Reactive response of dissociating steam

PROBLEM

Model steam is an ideal-gas mixture at T = 3000 K and p = 100 kPa with two coupled dissociations:

(1) H₂O ⇌ H₂ + ½O₂, extent x
(2) H₂O ⇌ OH + ½H₂, extent y

All extensive quantities refer to one mole of initial H₂O, so x and y are dimensionless. Assumed data at equilibrium are x = 0.15, y = 0.10 and the reaction enthalpies h₁ = 250 kJ/mol, h₂ = 290 kJ/mol.

Find the equilibrium minus frozen (constant x, y) values ΔCp, Δκ and Δα, and the Prigogine–Defay ratio Γ = ΔCp Δκ/(T V Δα²). Here α = (∂V/∂T)ₚ/V and κ = −(∂V/∂p)_T/V.

ANSWER

ΔCp = 134 J/(mol K)
Δκ = 3.13 × 10⁻⁷ Pa⁻¹
Δα = 2.22 × 10⁻⁴ K⁻¹
Γ = 1.0110

With h and v the vectors of reaction enthalpies and volumes, and M the inverse of the matrix Gᵢⱼ = ∂²G/∂ξᵢ∂ξⱼ, where ξ = (x, y):

ΔCp = hᵀMh/T, VΔκ = vᵀMv, VΔα = hᵀMv/T.

DERIVATION

1. Responses. At equilibrium ∂G/∂ξᵢ = hᵢ − Tsᵢ = 0, so the reaction entropy is sᵢ = hᵢ/T. Along the equilibrium states

0 = −(hᵢ/T)dT + vᵢdp + Σⱼ Gᵢⱼdξⱼ.

Hence ∂ξ/∂T = Mh/T and ∂ξ/∂p = −Mv. The chain rule adds hᵀ∂ξ/∂T to Cp, vᵀ∂ξ/∂T to Vα and −vᵀ∂ξ/∂p to Vκ, which gives the three formulas.

2. Matrix. The amounts per mole of initial H₂O are

H₂O: 1 − x − y = 0.750
H₂: x + y/2 = 0.200
O₂: x/2 = 0.0750
OH: y = 0.100
total: N = 1 + (x + y)/2 = 1.125

From μₖ = μₖ°(T) + RT ln(nₖp/(Np°)), with νᵢₖ the stoichiometric numbers (positive for products) and νᵢ their sum,

gᵢⱼ = Gᵢⱼ/(RT) = Σₖ νᵢₖνⱼₖ/nₖ − νᵢνⱼ/N.

Thus g₁₁ = 9.444, g₁₂ = 3.611, g₂₂ = 12.36, and d = g₁₁g₂₂ − g₁₂² = 103.7.

3. Values. Since ν₁ = ν₂ = ½, v₁ = v₂ = RT/(2p) = 0.125 m³/mol, and V = NRT/p = 0.281 m³/mol. Inverting g, with B = h₁(g₂₂ − g₁₂) + h₂(g₁₁ − g₁₂) = 3879 kJ/mol:

ΔCp = (g₂₂h₁² − 2g₁₂h₁h₂ + g₁₁h₂²)/(dRT²) = 134 J/(mol K)
VΔκ = RT(g₁₁ + g₂₂ − 2g₁₂)/(4p²d) = 8.77 × 10⁻⁸ m³/(mol Pa)
VΔα = B/(2pTd) = 6.23 × 10⁻⁵ m³/(mol K)

Division of the last two by V gives Δκ and Δα.

4. Ratio. Substitution gives

Γ = (hᵀMh)(vᵀMv)/(hᵀMv)² = 1 + d(h₁ − h₂)²/B² = 1.0110.

Here d > 0 and h₁ ≠ h₂, so Γ > 1. For any number of independent reactions with positive definite Gᵢⱼ and Δα ≠ 0, the Cauchy–Schwarz inequality gives Γ ≥ 1, with equality when h is proportional to v.

The reaction enthalpy h₂ is varied in the plot of Γ, with h₁ = 250 kJ/mol, x = 0.15 and y = 0.10 held fixed. The curve touches the lower bound 1 at h₂ = h₁, where h is proportional to v because v₁ = v₂, and rises on both sides.

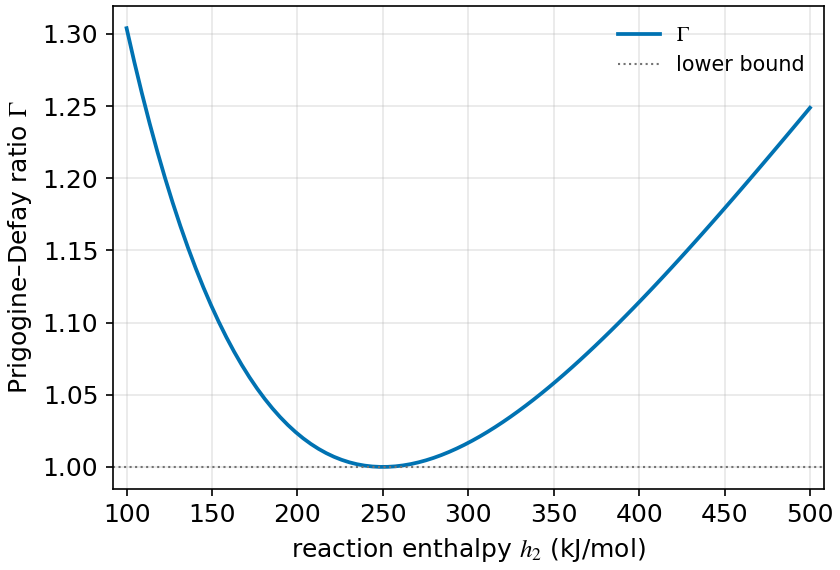

5. One reaction. M is then the number 1/G₂, with G₂ = ∂²G/∂ξ², and Γ = 1 if h and v are nonzero. For an ideal gas A ⇌ 2B with degree of dissociation β, the amounts 1 − β and 2β give G₂ = 2RT/[β(1 − β²)]. Therefore ΔCp = h²β(1 − β²)/(2RT²) per mole of initial A.